# Reciprocal-field law from a critical hole fluence

An oxide of thickness $d$ carries a voltage $V_{ox}$, and electrons tunnel into it from a SiC cathode. Some of these electrons cause holes to flow back towards the cathode. If breakdown comes at a fixed hole fluence, the field dependence of the lifetime follows from two exponentials. The derivation has stopping points marked **Predict**. Cover the lines below each one, write down your answer, then read on.

## Premises and conventions

The field $F=V_{ox}/d$ is a positive magnitude, $q>0$ is the elementary charge, and all currents are magnitudes per unit area. $V_{ox}$ is the voltage across the oxide itself, without the drops in the gate and the semiconductor.

1. **Critical fluence.** Breakdown occurs when the hole charge per area that has crossed a plane next to the cathode reaches $Q_p$. This value does not depend on $F$. The corresponding number of holes per area is $Q_p/q$.
2. **Hole yield.** Each injected electron sends on average $\alpha$ holes through that plane, with
$$\alpha(F)=\alpha_0\,e^{-H/F}.$$
The constants $\alpha_0$ and $H>0$ do not depend on $F$.
3. **Electron current.** The injected electron current density is $J=J_0T$. Here $T$ is the tunnelling probability at the energy of the cathode conduction-band edge, and $J_0$ does not depend on $F$.
4. **Barrier.** At this energy the barrier has height $\Phi$ at the cathode and falls linearly in the oxide. The electron has one effective mass $m$ in the barrier, image-force lowering is left out, and $T$ is taken in the exponential WKB form.
5. **Steady stress.** $F$ is uniform and constant in time, and charge stored in the oxide changes neither $J$ nor $\alpha$.

The charge to breakdown $Q_{BD}$ counts injected electron charge per area. The returning holes are not included in it.

## From hole fluence to charge to breakdown

> **Predict.** During a short time $dt$ the electron charge $J\,dt$ enters each unit area. How much hole charge crosses the counting plane?

The number of electrons per area is $J\,dt/q$. Each one gives $\alpha$ holes on average, and each hole carries charge $q$. The hole charge is therefore

$$dQ_h=q\,\alpha\,\frac{J\,dt}{q}=\alpha J\,dt .$$

Breakdown at time $t_{BD}$ means that these contributions add up to the critical value:

$$\int_0^{t_{BD}}\alpha J\,dt=Q_p .$$

At fixed field $\alpha$ is constant and leaves the integral. What remains is the injected electron charge:

$$\alpha(F)\int_0^{t_{BD}}J\,dt=\alpha(F)\,Q_{BD}=Q_p .$$

Division by $\alpha$ and insertion of premise 2 give the first result:

$$\boxed{Q_{BD}(F)=\frac{Q_p}{\alpha_0}\,e^{H/F}}$$

The sign in the exponent has turned over because the yield stands in the denominator. A lower field makes each electron less productive of holes, so more electrons are needed to reach the same hole fluence.

> **Predict.** Suppose $J$ decays during the stress while $\alpha$ stays constant. Does $Q_{BD}$ change?

It does not. The step above took $\alpha$ out of the integral and left $J(t)$ inside, so $Q_{BD}=Q_p/\alpha$ holds for any current history that reaches the critical fluence. The constancy of $J$ is needed in the next stage, where charge is turned into time.

## The exponent of the electron current

Let $x$ be the distance into the oxide from the cathode. Measured from the energy of the tunnelling electron, the barrier is

$$U(x)=\Phi-qFx .$$

It reaches zero at $x_e=\Phi/(qF)$. The barrier is a full triangle if this point lies inside the oxide, which requires $x_e<d$, or equivalently $qV_{ox}>\Phi$.

> **Predict.** If $F$ is doubled, by what factor does the tunnelling exponent change? Consider both the length of the barrier and its shape.

The WKB probability is $T=e^{-S}$ with

$$S=2\int_0^{x_e}\frac{\sqrt{2m(\Phi-qFx)}}{\hbar}\,dx .$$

Substitute $u=\Phi-qFx$, so that $dx=-du/(qF)$. The limits $x=0$ and $x=x_e$ become $u=\Phi$ and $u=0$. The minus sign reverses the limits:

$$S=\frac{2\sqrt{2m}}{\hbar qF}\int_0^{\Phi}\sqrt u\,du
=\frac{2\sqrt{2m}}{\hbar qF}\cdot\frac{2}{3}\,\Phi^{3/2}.$$

Hence $S=B/F$ with

$$B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar q},\qquad J(F)=J_0\,e^{-B/F}.$$

Doubling $F$ halves the exponent. The length $x_e$ is halved, while the barrier runs through the same heights from $\Phi$ to zero, so the average of $\sqrt U$ along the path stays the same.

## From charge to time

> **Predict.** The charge to breakdown contains $e^{H/F}$ and the current contains $e^{-B/F}$. Do $B$ and $H$ add or subtract in the time to breakdown?

At constant field premise 5 makes $J$ constant in time, so $Q_{BD}=J\,t_{BD}$. Therefore

$$t_{BD}=\frac{Q_{BD}}{J}
=\frac{(Q_p/\alpha_0)\,e^{H/F}}{J_0\,e^{-B/F}} .$$

The negative exponent in the denominator becomes positive in the numerator, and the two constants add:

$$\boxed{t_{BD}(F)=\tau_0\,e^{G/F},\qquad G=B+H,\qquad \tau_0=\frac{Q_p}{\alpha_0J_0}}$$

This is the reciprocal-field law. A lower field acts twice: fewer electrons enter per second, and each of them yields fewer holes.

## Reading the two constants from slopes

Set $y=1/F$. The logarithms of the two results are straight lines in $y$:

$$\ln Q_{BD}=\text{const}+Hy,\qquad \ln t_{BD}=\text{const}+(B+H)y .$$

The units chosen for charge and time shift the constants and leave the slopes unchanged.

> **Predict.** Both slopes are known. How do you obtain $B$ without measuring a current?

Subtract the slope of $\ln Q_{BD}$ from the slope of $\ln t_{BD}$. The difference is $B$.

The role of premise 1 can be read from the same lines. If $Q_p$ varied with field, $\ln Q_p$ would no longer be part of the constants, and both slopes would gain the term $d\ln Q_p/dy$. This term cancels in the difference. The difference of slopes therefore still gives $B$, while the slope of $\ln Q_{BD}$ would no longer give $H$ alone.

## What a reduced electron barrier changes

Compare two oxides that share $J_0$, $\alpha_0$, $H$, $Q_p$ and $m$. One has the barrier $\Phi$, the other a higher reference barrier $\Phi_r$ with tunnelling constant $B_r$.

> **Predict.** At equal field, which of $Q_{BD}$ and $t_{BD}$ differs between the two oxides?

The barrier enters through $B$. The formula for $Q_{BD}$ does not contain $B$, so the charge to breakdown is the same. The times have the ratio

$$\frac{t_{BD}(\Phi_r)}{t_{BD}(\Phi)}=e^{(B_r-B)/F},\qquad
\frac{B_r}{B}=\left(\frac{\Phi_r}{\Phi}\right)^{3/2}.$$

Since $B_r>B$, the oxide with the reduced barrier breaks down earlier. It passes the same charge at a higher current. Equality of the charges rests on the shared values of $\alpha_0$, $H$ and $Q_p$.

## What power-law prefactors would add

Now relax premises 2 and 3. Let both prefactors carry a power of the field, with a fixed reference field $F_1$:

$$J=J_1\left(\frac{F}{F_1}\right)^{p}e^{-B/F},\qquad
\alpha=\alpha_1\left(\frac{F}{F_1}\right)^{r}e^{-H/F}.$$

Repeating $t_{BD}=Q_p/(\alpha J)$ gives

$$t_{BD}=\frac{Q_p}{\alpha_1J_1}\left(\frac{F_1}{F}\right)^{p+r}e^{G/F}.$$

> **Predict.** Is the plot of $\ln t_{BD}$ against $y=1/F$ still straight?

Because $F_1/F=F_1y$, the logarithm now contains $(p+r)\ln y$. Its derivative gives the local slope

$$\frac{d\ln t_{BD}}{dy}=G+\frac{p+r}{y}=G+(p+r)F .$$

The slope depends on the field unless $p+r=0$. Dropping the powers means dropping $(p+r)F$ beside $G$. This term vanishes as $F\to0$, so the slope tends to $G$.

The exponent has the same limit. With any fixed unit of time $t_*$,

$$F\ln\frac{t_{BD}}{t_*}=G+F\ln\frac{Q_p}{\alpha_1J_1t_*}+(p+r)F\ln\frac{F_1}{F}\;\longrightarrow\;G\qquad(F\to0^+),$$

because both $F$ and $F\ln(F_1/F)$ tend to zero. This is a limit of the formula; the triangular-barrier condition $F>\Phi/(qd)$ still bounds the fields at which the formula applies to a given oxide.

## Projection from a stress field to a use field

Let $F_s$ be a stress field and $F_u<F_s$ a use field. With constant prefactors, division of the two lifetimes removes $\tau_0$:

$$\frac{t_{BD}(F_u)}{t_{BD}(F_s)}=\exp\!\left[G\left(\frac1{F_u}-\frac1{F_s}\right)\right].$$

With power-law prefactors the right side gains the factor $(F_s/F_u)^{p+r}$.

> **Predict.** Someone plots $\ln t_{BD}$ against $F$ instead of $1/F$, draws the tangent at $F_s$, and extends it to $F_u$. Is the projected lifetime longer or shorter than that of the reciprocal-field law?

The derivative of $G/F$ with respect to $F$ is $-G/F^2$. The tangent therefore predicts

$$\ln\frac{t_{lin}(F_u)}{t_{BD}(F_s)}=\frac{G(F_s-F_u)}{F_s^2}.$$

Subtract this from the exponent of the reciprocal-field law:

$$\ln\frac{t_{BD}(F_u)}{t_{lin}(F_u)}
=\frac{G(F_s-F_u)}{F_uF_s}-\frac{G(F_s-F_u)}{F_s^2}
=\frac{G(F_s-F_u)^2}{F_uF_s^2}>0 .$$

The tangent gives the shorter lifetime. The two projections share the value and the slope at $F_s$, so their disagreement comes from the curvature of $G/F$.

## Numerical illustration: an oxide on SiC

Take a model $\mathrm{SiO_2}$ film of thickness 40 nm on SiC. The oxide voltage is 36 V under stress and 26 V in use. The model has these assumed parameters:

- reduced electron barrier $\Phi$: 2.7 eV
- reference barrier $\Phi_r$: 3.2 eV
- effective mass $m$: 0.42 electron masses
- hole-yield constant $H$: 8 V/nm
- yield prefactor $\alpha_0$: 10
- current prefactor $J_0$: 10⁸ A/cm²
- critical hole fluence $Q_p$: 0.1 C/cm²

**Step one: the field constants.** The tunnelling formula gives $B=$ 19.6 V/nm. Adding $H$ gives $G=$ 27.6 V/nm. The time prefactor is $\tau_0=$ 1.00 × 10⁻¹⁰ s.

**Step two: the barrier condition.** At the use field the electron leaves the barrier at $x_e=$ 4.15 nm. This is less than the oxide thickness, so the barrier is a full triangle. At the higher stress field $x_e$ is shorter still.

> **Predict.** Going from stress to use, which grows by the larger factor: the charge to breakdown or the time to breakdown?

**Step three: the two conditions.**

| Quantity | Stress | Use |
|---|---:|---:|
| $F$ (V/nm) | 0.900 | 0.650 |
| $J$ (A/cm²) | 0.0333 | 7.54 × 10⁻⁶ |
| $\alpha$ (holes per electron) | 0.00138 | 4.52 × 10⁻⁵ |
| $Q_{BD}$ (C/cm²) | 72.5 | 2210 |
| $t_{BD}$ (s) | 2180 | 2.94 × 10⁸ |

Although the assumed $\alpha_0$ exceeds one, the yield is below one hole per electron at both fields.

The charge to breakdown grows by a factor of 30.5, and the time to breakdown by a factor of 1.35 × 10⁵. Time grows more because its exponent contains $B$ in addition to $H$.

**Step four: the effect of the barrier.** With the reference barrier and all other parameters unchanged, the tunnelling constant is 25.3 V/nm. The lifetime at the use field would then be longer by a factor of 6440, while $Q_{BD}$ would keep the value in the table.

**Step five: the effect of the projection rule.** The tangent in $F$, drawn at the stress point, gives a use lifetime of 1.10 × 10⁷ s. The reciprocal-field law gives a lifetime longer by a factor of 26.6. If the current prefactor varied as $F^2$ and the yield prefactor stayed constant, a projection from the same stress lifetime would gain a further factor of 1.92.

The time to breakdown $t_{BD}$ is plotted on a logarithmic scale against the field $F$, for constant prefactors with $G=$ 27.6 V/nm and $\tau_0=$ 1.00 × 10⁻¹⁰ s held fixed. The reciprocal-field law and its tangent touch at the stress field $F_s$. Towards the use field $F_u$ the law curves upwards, away from the straight tangent, and the gap between them at $F_u$ is the factor of 26.6 found above.

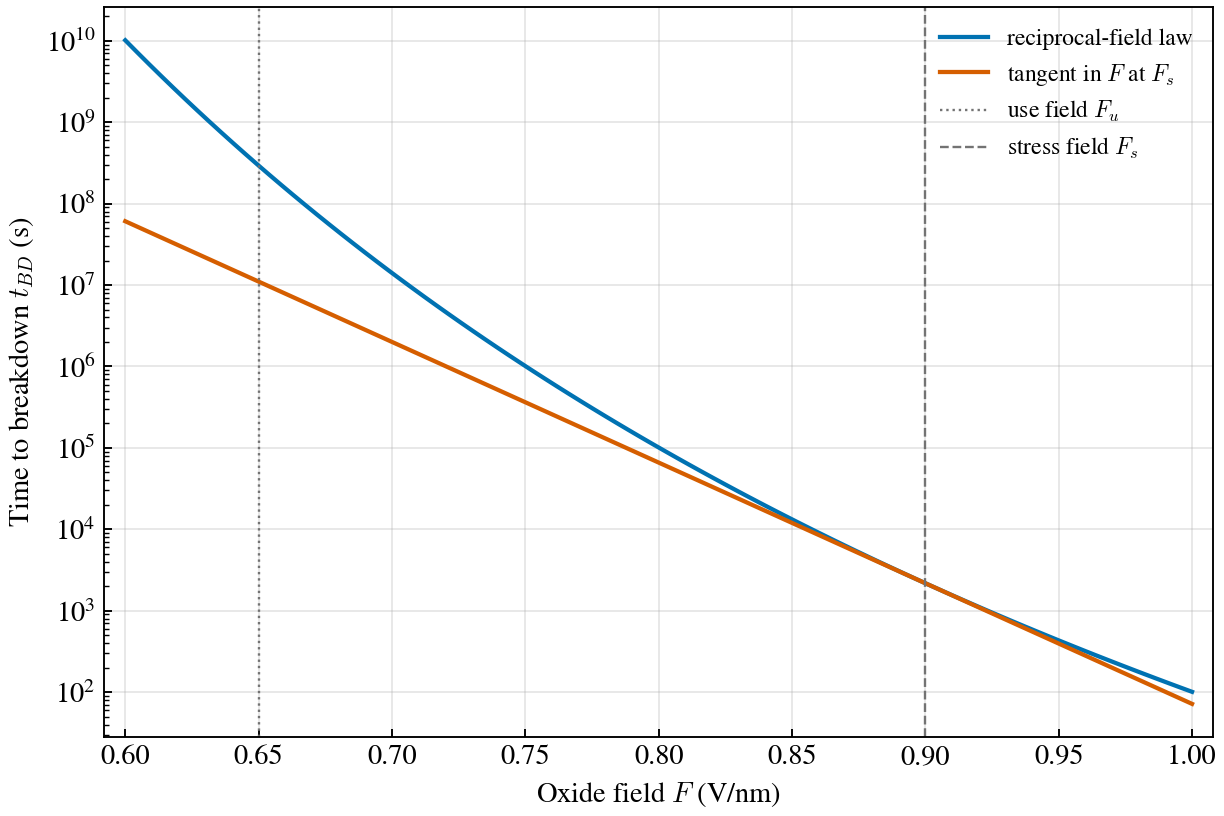

For this model oxide the reciprocal-field law thus projects a stress lifetime of 2180 s to a use lifetime of 2.94 × 10⁸ s. These lifetimes belong to the assumed parameters and to the five premises.